# Polytypic superlattice in a GaN nanowire: the assumption of infinitely wide layers

For alternating layers w and b without free charge and with zero mean axial field, the built-in field in w is

$$F_w=\frac{(P_b-P_w)L_b}{\varepsilon_wL_b+\varepsilon_bL_w}.$$

Here $P$ is the spontaneous polarisation component along the stacking axis $z$, $L_w$ and $L_b$ are the layer thicknesses, and $\varepsilon_w$ and $\varepsilon_b$ are absolute permittivities. SI units are used, with $\mathbf D=\varepsilon\mathbf F+\mathbf P$. In the nanowire, w is a wurtzite segment and b a zincblende segment.

The formula also assumes that the layers extend without limit sideways. A wire has a finite radius $R$, and this text derives the resulting correction.

## Where the assumption enters

Without free charge, Gauss's law for an axially symmetric structure reads

$$\frac1r\frac{\partial(rD_r)}{\partial r}+\frac{\partial D_z}{\partial z}=0 .$$

In infinitely wide, uniform layers nothing depends on $r$ and $D_r=0$. The first term vanishes, so $D_z$ has the same value in both layers:

$$\varepsilon_wF_w+P_w=\varepsilon_bF_b+P_b .$$

Zero mean field adds $F_wL_w+F_bL_b=0$. Eliminating $F_b$ gives the formula above. In a wire the radial term stays, and $D_z$ may vary along the axis.

## The correction for a finite radius

Take an infinitely long wire with these premises:

- both segments share one isotropic permittivity $\varepsilon_i$;
- the surroundings have permittivity $\varepsilon_o$;
- the side wall carries no free charge;
- the mean axial field is zero.

Let $L=L_w+L_b$ and put $z=0$ at the middle of a w segment. With $k_n=2\pi n/L$, the polarisation is

$$P(z)=\bar P+\sum_{n\ge1}P_n\cos k_nz,\qquad P_n=\frac{2(P_w-P_b)}{n\pi}\sin\frac{n\pi L_w}{L}.$$

Write the potential as $\phi=\sum_n\phi_n(r)\sin k_nz$, with $\mathbf F=-\nabla\phi$. Inside the wire, Gauss's law becomes

$$\varepsilon_i\left(\phi_n''+\frac{\phi_n'}r-k_n^2\phi_n\right)=-k_nP_n .$$

The solution that is finite on the axis, and the one that decays outside, are

$$\phi_n^{\rm in}=\frac{P_n}{\varepsilon_ik_n}+A_nI_0(k_nr),\qquad \phi_n^{\rm out}=B_nK_0(k_nr),$$

where $I_\nu$ and $K_\nu$ are modified Bessel functions. The polarisation is parallel to the side wall, so it puts no bound charge there. At $r=R$ both $\phi_n$ and $\varepsilon\phi_n'$ are therefore continuous. With $x_n=k_nR$ and $\rho=\varepsilon_i/\varepsilon_o$, these two conditions give

$$A_n=-\frac{P_n}{\varepsilon_ik_n}s_n,\qquad s_n=\frac{K_1(x_n)}{I_0(x_n)K_1(x_n)+\rho\,I_1(x_n)K_0(x_n)} .$$

On the axis $I_0(0)=1$, so each harmonic of the field is multiplied by $1-s_n$. The terms without $s_n$ add up to the wide-layer field $F_w=(P_b-P_w)L_b/(\varepsilon_iL)$. At the centre of the w segment this leaves

$$F(0,0)=F_w(1-\delta),\qquad \delta=\frac{2L}{\pi L_b}\sum_{n\ge1}\frac{s_n}{n}\sin\frac{n\pi L_w}{L}.$$

The first correction is the $n=1$ term,

$$\delta_1=\frac{2L}{\pi L_b}\,s_1\sin\frac{\pi L_w}{L}.$$

It is positive, so it weakens the field. For $x_1\to\infty$ the Bessel functions give

$$s_1\to\frac{\varepsilon_o}{\varepsilon_o+\varepsilon_i}\sqrt{2\pi x_1}\,e^{-x_1},\qquad x_1=\frac{2\pi R}{L}.$$

The radius must therefore be compared with the period of the stack, and the correction vanishes exponentially as $R/L$ grows.

## Size in the GaN nanowire

Consider wurtzite segments of 20 nm and zincblende segments of 10 nm, in a wire surrounded by vacuum. The static relative permittivity of wurtzite GaN parallel to the c axis is 10.4 at 300 K (compiled value, Ioffe Institute). The model assumes this value for all directions and for both polytypes. It also assumes $P_b-P_w=$ 0.03 C/m², with the direction of $z$ chosen to make the difference positive.

The wide-layer formula then gives $F_w=$ 1.09 × 10⁸ V/m. The polarisation difference cancels from $\delta$, so the relative correction does not depend on its assumed value. In the table, $\delta$ is summed over the first twelve harmonics.

| Wire radius (nm) | First correction $\delta_1$ (%) | Summed correction $\delta$ (%) | Field at segment centre (V/m) |
|---:|---:|---:|---:|
| 10 | 9.58 | 8.91 | 9.89 × 10⁷ |
| 20 | 1.36 | 1.35 | 1.07 × 10⁸ |
| 30 | 0.193 | 0.192 | 1.08 × 10⁸ |

For these thicknesses the second harmonic has the opposite sign to the first, and the summed correction is smaller than $\delta_1$ at the smallest radius.

How thick must the wire be for the wide-layer formula to hold to within 1 % at the segment centre? The plot shows $\delta_1$ against the radius, with the summed $\delta$ at the three tabulated radii, for segments of 20 nm and 10 nm and a relative permittivity of 10.4 in vacuum. The curve crosses the 1 % line between 20 nm and 30 nm and keeps falling steeply, and the summed values lie close to it.

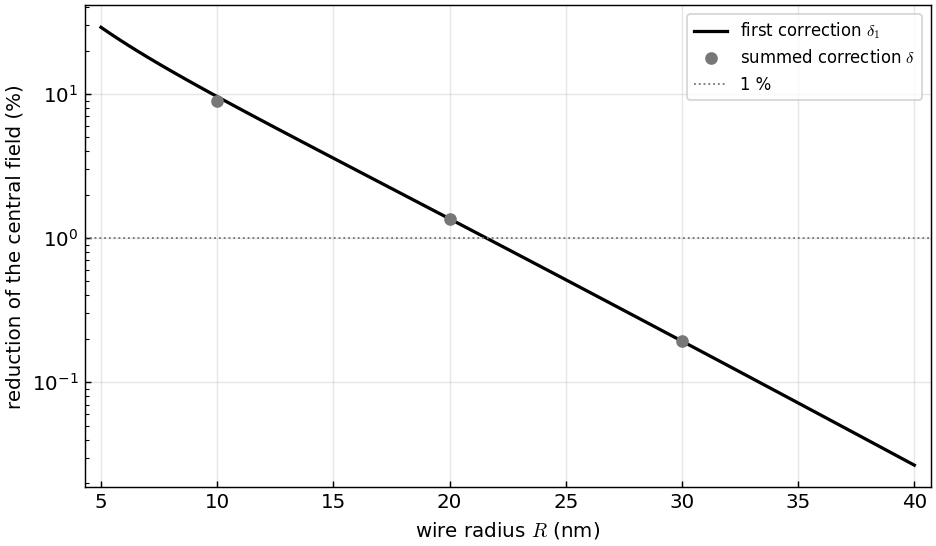

To apply the correction to another wire with the same premises, compute $x_1=2\pi R/L$, then $s_1$ and $\delta_1$, and multiply the wide-layer field by $1-\delta_1$. This gives the field on the axis at the centre of the w segment, to first harmonic in the correction.